\section*{Locating the crossover from three escape rates}

An electron sits in the nitride of a SONOS cell at 200~$^\circ$C, at distance $x$ from the tunnel oxide and at energy $E_T$ below the nitride conduction band. The model has flat bands, an oxide of thickness $d$, no recapture and two independent escape paths, tunnelling to the channel and thermal emission:
\begin{equation}
R(x)=\frac{1}{t_0}e^{-2k_{\rm ox}d-2k_Nx}+\Gamma,\qquad \Gamma=\nu e^{-E_T/kT}.
\label{rate}
\end{equation}
Here $k_{\rm ox}$ and $k_N$ are positive decay constants of the wave function, and $\nu$, $t_0$ and both constants are independent of $x$.

\textbf{Predict:} where are the two paths equally fast?

Equating the two terms and taking logarithms gives
\begin{equation}
x_c=\frac{E_T/kT-\ln(\nu t_0)-2k_{\rm ox}d}{2k_N}.
\label{xc}
\end{equation}
The ratio of tunnelling to thermal rate is $e^{2k_N(x_c-x)}$, so tunnelling dominates for $x<x_c$ and thermal emission for $x>x_c$.

\subsection*{The data}

These total rates, made for the exercise, represent a Monte Carlo calculation with the trap placed at three exact depths:
\begin{center}
\begin{tabular}{lccc}
$x_i$ (nm) & 1.8 & 2.1 & 2.4\\
$R_i$ (day$^{-1}$) & 25.6 & 2.38 & 0.890
\end{tabular}
\end{center}
Their errors are independent, each with relative standard error $s=$ 0.02, rounding included. The oxide thickness is $d=$ 2~nm. Assumed parameters are $\nu=$ 1~ps$^{-1}$ and $t_0=$ 0.1~ps. Find $k_N$, $E_T$, $k_{\rm ox}$ and $x_c$.

\subsection*{Inversion}

\textbf{Predict:} which combination of rates removes $\Gamma$?

Differences do. With $a=R_1-R_2$, $b=R_2-R_3$ and equal spacing $\ell=x_2-x_1$, equation~\eqref{rate} gives $a/b=e^{2k_N\ell}$. The tunnelling parts form a geometric sequence, so $(R_2-\Gamma)^2=(R_1-\Gamma)(R_3-\Gamma)$. Hence
\begin{equation}
k_N=\frac{\ln(a/b)}{2\ell},\qquad
\Gamma=\frac{R_1R_3-R_2^2}{a-b}.
\end{equation}
Let $W=R_2-\Gamma$ be the tunnelling rate at $x_2$. Then
\begin{equation}
\begin{aligned}
E_T&=kT\ln\frac{\nu}{\Gamma},\qquad
k_{\rm ox}=-\frac{\ln(t_0W)+2k_Nx_2}{2d},\\
x_c&=x_2+\frac{\ln(W/\Gamma)}{2k_N}.
\end{aligned}
\end{equation}
The last line follows by substitution in \eqref{xc}; $\nu$, $t_0$ and $d$ have cancelled.

\subsection*{How the errors carry through}

\textbf{Predict:} if all three rates share a wrong factor $\lambda$, which results move?

The ratios $a/b$ and $W/\Gamma$ stay fixed, so $k_N$ and $x_c$ do too. $E_T$ shifts by $-kT\ln\lambda$ and $k_{\rm ox}$ by $-\ln\lambda/(2d)$.

For independent errors, differentiate to first order:
\begin{equation}
\begin{aligned}
\delta\Gamma&=\frac{b^2\delta R_1-2ab\,\delta R_2+a^2\delta R_3}{(a-b)^2},\\
\delta k_N&=\frac{1}{2\ell}\left[\frac{\delta R_1}{a}-\left(\frac1a+\frac1b\right)\delta R_2+\frac{\delta R_3}{b}\right].
\end{aligned}
\end{equation}
With $\delta W=\delta R_2-\delta\Gamma$,
\begin{equation}
\begin{aligned}
\delta E_T&=-kT\,\frac{\delta\Gamma}{\Gamma},\qquad
\delta k_{\rm ox}=-\frac{1}{2d}\left[\frac{\delta W}{W}+2x_2\,\delta k_N\right],\\
\delta x_c&=\frac{1}{2k_N}\left[\frac{\delta W}{W}-\frac{\delta\Gamma}{\Gamma}-2(x_c-x_2)\,\delta k_N\right].
\end{aligned}
\end{equation}
Collect the coefficient of each $\delta R_i$ before squaring, because $\delta\Gamma$ and $\delta k_N$ share the same data errors. For any result $y$,
\begin{equation}
\sigma_y=s\left[\sum_{i=1}^{3}\left(R_i\frac{\partial y}{\partial R_i}\right)^2\right]^{1/2}.
\end{equation}

\subsection*{Answer}

\begin{center}
\begin{tabular}{lcc}
Quantity & Value & Standard error\\
$k_N$ (nm$^{-1}$) & 4.58 & 0.07\\
$k_{\rm ox}$ (nm$^{-1}$) & 5.40 & 0.07\\
$E_T$ (eV) & 1.600 & 0.001\\
$x_c$ (nm) & 2.177 & 0.007
\end{tabular}
\end{center}
The errors for $E_T$ and $k_{\rm ox}$ are conditional on the assumed $\nu$ and $t_0$, respectively. The inferred crossover lies between the second and third depths: in this model, the trap at $x_2$ empties mainly by tunnelling and the one at $x_3$ mainly by thermal emission.

The plot below shows the total rate and its two parts against trap depth, at 200~$^\circ$C and $d=$ 2~nm, with $k_N$, $k_{\rm ox}$ and $E_T$ held at the inferred values. The total passes through all three data points, as the inversion requires, and bends from the steep tunnelling line to the level thermal one around $x_c$, where the two parts cross.

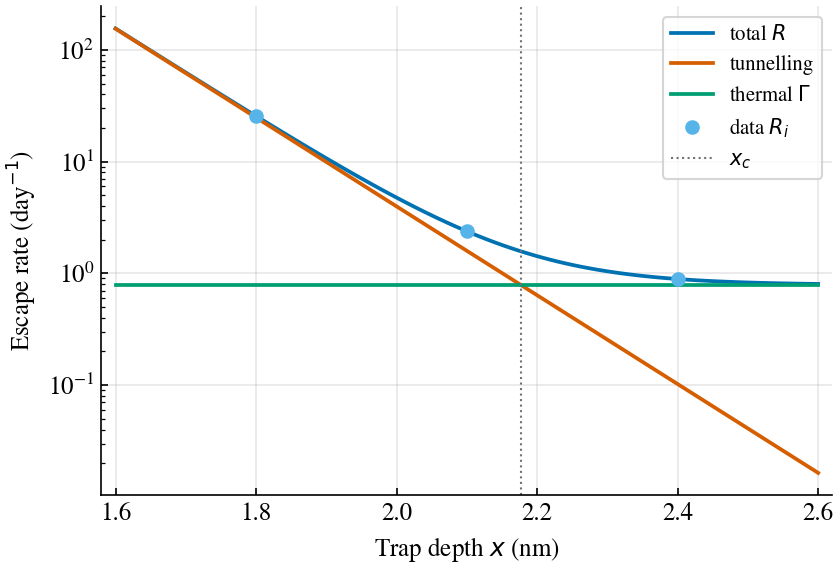

